Numerov's method is fourth order. So if a hydrogen 1s calculation with step $h=0.08$ Å misses the energy by about 175 meV, a step of 0.02 Å should divide the error by $4^4=256$, to about 0.7 meV, and meet a 1 meV tolerance.

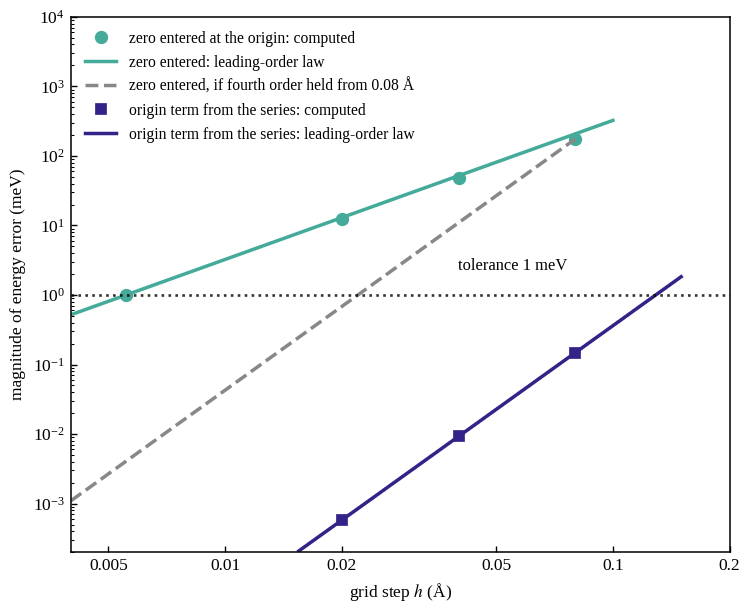

The dashed line makes that promise, and at 0.02 Å it is indeed below the dotted tolerance. The teal point at the same step is more than ten times above it. From 0.04 to 0.02 Å the teal error falls only about fourfold, which is second order.

The order is lost at the first grid point. These runs integrate the radial function $P=rR$ outward from a fixed point nucleus, with zero entered for $P''(0)$. But while $P$ vanishes there as $r$, the Coulomb attraction grows as $1/r$, and their product stays finite.

For 1 meV with zero entered, you need the step where the teal line meets the dotted one. Divide 0.08 Å by that step: this is how many times more grid intervals you would need than at the dark blue square on the right, where a power series supplies the origin term. That square already has a margin of about seven. Choose the series start and $h=0.08$ Å. The dark blue line allows a still coarser step, but no computed point tests it there.